\section*{Response of a line-beam anneal: equivalent time and regrown thickness}

\subsection*{Question}

A line beam of uniform intensity and width $w$ is scanned at speed $v$ over a silicon wafer that carries a thin amorphous surface layer. Each point of the surface is lit for the dwell time $t_d=w/v$. In the reference anneal $t_d=0.5$~ms, the wafer starts at $T_0=600$~K and the surface peaks at $T_p=1100$~K, so that the rise is $\Delta T=T_p-T_0=500$~K. Use the following model.

\begin{itemize}
\item The wafer is a half-space of constant thermal conductivity $\kappa$ and constant heat capacity per volume $C$. It absorbs the flux $q$ at its surface and loses no heat. Latent heat is left out.
\item The beam is fast: $\sqrt{\kappa t_d/C}\ll w$, and heat is taken to flow along the surface normal.
\item The amorphous layer is at the surface temperature and does not alter the absorption or the heat flow. It stays solid, is not used up, and crystallises by the advance of its interface with the substrate.
\item The interface moves at the speed $u(T)=u_0\exp(-E/k_BT)$, where $k_B$ is Boltzmann's constant, $u_0$ is constant and $E=2.7$~eV is an assumed activation energy. All numerical results belong to this model.
\item Regrowth is counted from the arrival of the beam, $t=0$, to the time $t_e$ at which the rise has decayed to $\Delta T/5$.
\end{itemize}

The equivalent time $t_{\mathrm{eq}}$ of an anneal is the time at its own peak temperature that gives the same regrown thickness $L$:
\begin{equation}
L=u(T_p)\,t_{\mathrm{eq}},\qquad
t_{\mathrm{eq}}=\int_0^{t_e}\exp\left[-\frac{E}{k_B}\left(\frac{1}{T(t)}-\frac{1}{T_p}\right)\right]dt .
\label{eq:def}
\end{equation}

\textbf{Part 1.} Find $t_{\mathrm{eq}}$ for $\varepsilon=k_BT_p^2/(E\,\Delta T)\ll1$ and evaluate it for the reference anneal.

\textbf{Part 2.} Each change below starts from the reference anneal. Predict by reasoning the sign and size of its effect on $t_{\mathrm{eq}}$ and, in (a) to (e), on $L$. Then calculate the effect.
\begin{itemize}
\item[(a)] The dwell is doubled, and the flux is reset to keep $T_p$.
\item[(b)] The flux is raised by 2\,\% at fixed dwell.
\item[(c)] The scan speed is halved at fixed flux.
\item[(d)] $T_0$ is raised by 10~K at fixed flux and dwell.
\item[(e)] $T_0$ is raised by 100~K at fixed dwell, and the flux is reset to keep $T_p$.
\item[(f)] The same pulse drives a second Arrhenius process, with the assumed activation energy $E_2=4.0$~eV.
\end{itemize}

\textbf{Part 3.} The dwell is halved at fixed $T_0$, and the flux is reset to keep $L$. Find the new peak temperature and flux, and the change in the extent of the second process.

\subsection*{Solution to Part 1}

\emph{Temperature history.} By the heat equation, an energy $q\,dt'$ per area released at the surface at time $t'$ raises the surface temperature at a later time $t$ by $q\,dt'/\sqrt{\pi\kappa C(t-t')}$. Summing over the lit interval, with $s=t/t_d$, gives $T=T_0+\Delta T\,\theta(s)$, where
\begin{equation}
\Delta T=2q\sqrt{\frac{t_d}{\pi\kappa C}},\qquad
\theta(s)=\begin{cases}\sqrt{s}, & 0\le s\le1,\\ \sqrt{s}-\sqrt{s-1}, & s>1.\end{cases}
\label{eq:history}
\end{equation}
The peak is reached at the moment the beam leaves.

\emph{Change of variable.} Let $y=1-\theta$ be the fractional drop below the peak, and let $a=\Delta T/T_p$. Then $T=T_p(1-ay)$, and
\begin{equation}
\frac{E}{k_B}\left(\frac1T-\frac1{T_p}\right)=\frac{y}{\varepsilon(1-ay)}\equiv x .
\label{eq:x}
\end{equation}
During heating $s=\theta^2$, so $|ds/dy|=2\theta$. During cooling $\sqrt{s}+\sqrt{s-1}=1/\theta$, so $s=(\theta+1/\theta)^2/4$ and $|ds/dy|=(\theta^{-3}-\theta)/2$. The window closes at $y=4/5$, that is at $t_e=6.76\,t_d$. Equation~\eqref{eq:def} becomes
\begin{equation}
\frac{t_{\mathrm{eq}}}{t_d}=\int_0^1 2(1-y)\,e^{-x}\,dy+\int_0^{4/5}\frac{(1-y)^{-3}-(1-y)}{2}\,e^{-x}\,dy .
\label{eq:full}
\end{equation}
The right side depends on the anneal through $\varepsilon$ and $a$.

\emph{Expansion.} For $\varepsilon\to0$ at fixed $a$, the factor $e^{-x}$ confines both integrals to $y$ of order $\varepsilon$. The heating weight starts at 2 and contributes $2\varepsilon$ at leading order. The cooling weight starts as $2y$ and contributes $2\varepsilon^2$. In the sum of the weights the terms linear in $y$ cancel, leaving $2+3y^2+\dots$ Inverting Eq.~\eqref{eq:x} gives $y=\varepsilon x/(1+a\varepsilon x)$ and $dy=\varepsilon\,dx/(1+a\varepsilon x)^2$, so the integrand is
\begin{equation}
2\varepsilon\,e^{-x}\left[1-2a\varepsilon x+\left(3a^2+\tfrac32\right)\varepsilon^2x^2+\dots\right]dx .
\end{equation}
By Watson's lemma the terms may be integrated from $0$ to $\infty$, which gives the asymptotic series
\begin{equation}
t_{\mathrm{eq}}=2\varepsilon t_d\left[1-2a\varepsilon+(6a^2+3)\varepsilon^2+O(\varepsilon^3)\right].
\label{eq:series}
\end{equation}
Its leading term is the required result:
\begin{equation}
\boxed{\,t_{\mathrm{eq}}\simeq\frac{2t_d\,k_BT_p^2}{E\,\Delta T}\,}\qquad(\varepsilon\ll1).
\label{eq:main}
\end{equation}

\emph{Reading of the result.} Near the peak the rate falls by a factor $e$ over the temperature interval $\delta T=k_BT_p^2/E$. By Eq.~\eqref{eq:history} the surface approaches the peak with the slope $\Delta T/(2t_d)$. Equation~\eqref{eq:main} is the interval divided by the slope: the time needed to climb the last $\delta T$ at the final heating rate.

\emph{Reference values.} Here $\delta T=38.6$~K, $\varepsilon=0.0772$ and $a=0.455$. Equation~\eqref{eq:main} gives $t_{\mathrm{eq}}=0.0772$~ms, or 15.4\,\% of the dwell. The three terms of Eq.~\eqref{eq:series} give 0.0738~ms. Quadrature of Eq.~\eqref{eq:full} gives 0.0737~ms, of which 8.6\,\% accrues during cooling. The leading term exceeds the integral by 4.8\,\%.

The integral dips only a few per cent below the leading term before it turns upward again, as the plot of $t_{\mathrm{eq}}/(2\varepsilon t_d)$ against $\varepsilon$ at fixed $a=0.455$ shows. The dip is shallow because the corrections $-2a\varepsilon$ and $(6a^2+3)\varepsilon^2$ in Eq.~\eqref{eq:series} have opposite signs. The three-term series follows the integral closely up to the reference value $\varepsilon=0.0772$ and falls below it at the larger values of $\varepsilon$.

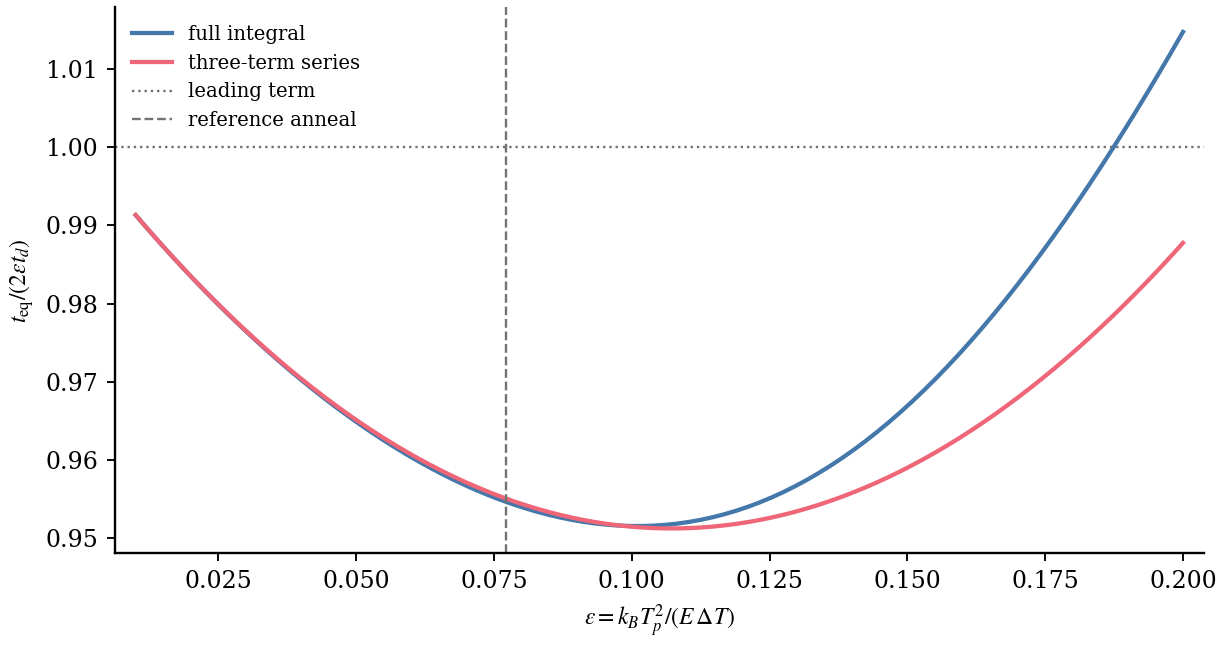

\subsection*{Solution to Part 2}

The predictions follow from the logarithmic differentials of Eqs.~\eqref{eq:def}, \eqref{eq:history} and \eqref{eq:main}:
\begin{equation}
\begin{aligned}
d\ln\Delta T&=d\ln q+\tfrac12\,d\ln t_d,\qquad dT_p=dT_0+\Delta T\,d\ln\Delta T,\\
d\ln t_{\mathrm{eq}}&=d\ln t_d+2\,\frac{dT_p}{T_p}-d\ln\Delta T-d\ln E,\\
d\ln L&=d\ln t_{\mathrm{eq}}+\frac{dT_p}{\delta T}\qquad(E\text{ fixed}).
\end{aligned}
\label{eq:diff}
\end{equation}
A prediction holds the coefficients at their reference values. The calculation uses the finite ratios, with primes marking the changed anneal:
\begin{equation}
\begin{aligned}
\frac{t_{\mathrm{eq}}'}{t_{\mathrm{eq}}}&=\frac{t_d'}{t_d}\left(\frac{T_p'}{T_p}\right)^2\frac{\Delta T}{\Delta T'}\,\frac{E}{E'},\\
\frac{L'}{L}&=\frac{t_{\mathrm{eq}}'}{t_{\mathrm{eq}}}\exp\left[\frac{E}{k_B}\left(\frac1{T_p}-\frac1{T_p'}\right)\right]\qquad(E'=E).
\end{aligned}
\label{eq:ratio}
\end{equation}
The constants $u_0$, $\kappa$ and $C$ cancel from these ratios.

\paragraph{(a) Doubled dwell at the same peak.}
\emph{Reasoning.} The temperature history keeps its shape and is stretched in time by a factor 2. The surface spends twice as long in every temperature interval, so $t_{\mathrm{eq}}$ and $L$ should both double.

\emph{Calculation.} Keeping $\Delta T$ requires $q'=q/\sqrt2$, so the absorbed energy per area, $qt_d$, grows by $\sqrt2$. Since $\varepsilon$ and $a$ are unchanged, both ratios equal 2, in Eq.~\eqref{eq:full} as well as in Eq.~\eqref{eq:ratio}.

\paragraph{(b) Higher flux.}
\emph{Reasoning.} Two effects on $t_{\mathrm{eq}}$ compete: the hotter peak widens $\delta T$, and the larger rise steepens the approach to the peak. The thickness gains in addition from the higher rate at the peak. Equation~\eqref{eq:diff} gives
\begin{equation}
\frac{\partial\ln t_{\mathrm{eq}}}{\partial\ln q}=2a-1=\frac{\Delta T-T_0}{T_p},\qquad
S\equiv\frac{\partial\ln L}{\partial\ln q}=\frac1\varepsilon+2a-1 .
\label{eq:S}
\end{equation}
Because $\Delta T<T_0$, the steepening wins and the first coefficient is negative, $-0.091$. The second is $S=12.9$. We expect $t_{\mathrm{eq}}$ to fall by 0.18\,\% and $L$ to rise by 29\,\%.

\emph{Calculation.} The peak moves to 1110~K, where the rate is 1.293 times its reference value. The ratio of equivalent times is 0.998, and $L'/L=1.290$. Thus $t_{\mathrm{eq}}$ and $L$ move in opposite directions, which is possible because the new equivalent time refers to a hotter peak.

\paragraph{(c) Half the scan speed at the same flux.}
\emph{Reasoning.} This is change (a) followed by a rise of the flux by $\sqrt2$, back to its reference value. Combining the two responses gives
\begin{equation}
\frac{\partial\ln t_{\mathrm{eq}}}{\partial\ln t_d}\bigg|_q=a+\frac12,\qquad
\frac{\partial\ln L}{\partial\ln t_d}\bigg|_q=1+\frac S2 .
\end{equation}
The exponents are 0.955 and 7.43. For a doubled dwell they predict factors of 1.94 in $t_{\mathrm{eq}}$ and 172 in $L$.

\emph{Calculation.} The rise becomes $\sqrt2\,\Delta T=707$~K and the peak 1307~K. The equivalent time grows by a factor 2.00 and the peak rate by 91.2, so $L'/L=182$. The prediction is within a tenth of this value despite the large step, because the largest term of $S$, namely $1/\varepsilon$, changes little. Indeed $\varepsilon\propto(T_0+\Delta T)^2/\Delta T$ passes through its minimum at $\Delta T=T_0$ during the step and ends at 0.0771. Changes (a) and (c) give nearly the same equivalent time, and their different thicknesses come from the peak rate.

\paragraph{(d) Warmer wafer at the same flux.}
\emph{Reasoning.} The whole history shifts upward with its slopes unchanged. The interval $\delta T$ widens and nothing opposes it, so $t_{\mathrm{eq}}$ should rise, by the fraction $2\,dT_0/T_p$, or 1.8\,\%. The logarithm of the peak rate rises by $dT_0/\delta T=0.259$. Together these predict a factor 1.32 in $L$.

\emph{Calculation.} The peak is 1110~K, the ratio of equivalent times is 1.018, and $L'/L=1.316$. This peak equals that of (b), yet the thickness is 2.0\,\% greater, since the same peak is approached on a gentler slope.

\paragraph{(e) Warmer wafer at the same peak.}
\emph{Reasoning.} The peak rate and $\delta T$ are fixed, while the smaller rise lowers the slope. Both $t_{\mathrm{eq}}$ and $L$ should grow as $1/\Delta T$.

\emph{Calculation.} The rise falls to 400~K, which requires $q'/q=0.80$. Both ratios are 1.25. In the bracket of Eq.~\eqref{eq:series} the product $a\varepsilon=k_BT_p/E$ is unchanged, whereas $3\varepsilon^2$ grows as $\varepsilon$ goes to 0.0965. The integral should therefore give a somewhat larger ratio, and quadrature gives 1.270.

\paragraph{(f) Higher activation energy.}
\emph{Reasoning.} The slope is unchanged, but the rate now falls off over a narrower interval below the peak. The equivalent time should shrink as $1/E$.

\emph{Calculation.} The interval narrows to 26.1~K, the ratio is $E/E_2=0.675$, and $t_{\mathrm{eq}}'=0.0521$~ms. One pulse therefore has different equivalent times for processes of different activation energy.

\paragraph{Comparison with the integral.}
The table sets the ratios of Eq.~\eqref{eq:ratio} beside those obtained by quadrature of Eq.~\eqref{eq:full}. Row (f) has no thickness ratio, since it concerns another process.

\begin{center}
\begin{tabular}{cccccc}
\hline
Change & $T_p'$ (K) & \multicolumn{2}{c}{$t_{\mathrm{eq}}'/t_{\mathrm{eq}}$} & \multicolumn{2}{c}{$L'/L$}\\
 & & formula & integral & formula & integral\\
\hline
(a) & 1100 & 2 & 2 & 2 & 2\\
(b) & 1110 & 0.998 & 0.998 & 1.290 & 1.289\\
(c) & 1307 & 1.997 & 1.971 & 182 & 180\\
(d) & 1110 & 1.018 & 1.019 & 1.316 & 1.317\\
(e) & 1100 & 1.250 & 1.270 & 1.250 & 1.270\\
(f) & 1100 & 0.675 & 0.682 & -- & --\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The largest difference between formula and integral is 1.6\,\%. This is smaller than the 4.8\,\% found for $t_{\mathrm{eq}}$ itself, because the bracket of Eq.~\eqref{eq:series} largely cancels in a ratio.

\subsection*{Solution to Part 3}

\emph{Reasoning.} A hotter peak must make up for the lost time. With $t_d$ and $\Delta T$ as independent variables at fixed $T_0$, Eqs.~\eqref{eq:diff} and \eqref{eq:S} give
\begin{equation}
d\ln L=d\ln t_d+S\,d\ln\Delta T=0 .
\end{equation}
Halving the dwell thus multiplies the rise by about $2^{1/S}$, which predicts a peak higher by 27.7~K.

Let $X$ be the extent of the second process, the time integral of its rate. It obeys the same differential relation with $S$ replaced by $S_2=E_2/(E\varepsilon)+2a-1=19.1$. Along the line of constant $L$,
\begin{equation}
d\ln X=\left(1-\frac{S_2}{S}\right)d\ln t_d .
\end{equation}
Since $S_2>S$, the shorter dwell should increase $X$, by the factor $2^{S_2/S-1}=1.40$.

\emph{Calculation.} Put $\Delta T'=r\,\Delta T$ and $T_p'=T_0+r\,\Delta T$. By Eq.~\eqref{eq:ratio} the condition $L'=L$ reads
\begin{equation}
\frac1{2r}\left(\frac{T_p'}{T_p}\right)^2\exp\left[\frac{E}{k_B}\left(\frac1{T_p}-\frac1{T_p'}\right)\right]=1 .
\end{equation}
Its root is $r=1.055$, so the peak rises by 27.6~K to 1128~K. By Eq.~\eqref{eq:history} the flux must grow by the factor $r\sqrt2=1.49$, while the absorbed energy per area falls to $r/\sqrt2=0.746$ of its reference value. With these settings the integral of Eq.~\eqref{eq:full} gives $L'/L=0.998$.

By Eq.~\eqref{eq:main} the equivalent times of the two processes stand in the ratio $E/E_2$ in either anneal. Hence $X/L$ is proportional to $\exp[-(E_2-E)/k_BT_p]$, and at constant $L$
\begin{equation}
\frac{X'}{X}=\exp\left[\frac{E_2-E}{k_B}\left(\frac1{T_p}-\frac1{T_p'}\right)\right]=1.40 .
\end{equation}
Quadrature gives 1.40. Since $T_p'>T_p$, the exponent has the sign of $E_2-E$. At equal regrown thickness, a shorter and hotter anneal therefore advances a process whose activation energy exceeds that of regrowth, and holds back one whose activation energy is lower, provided $\varepsilon\ll1$ for both.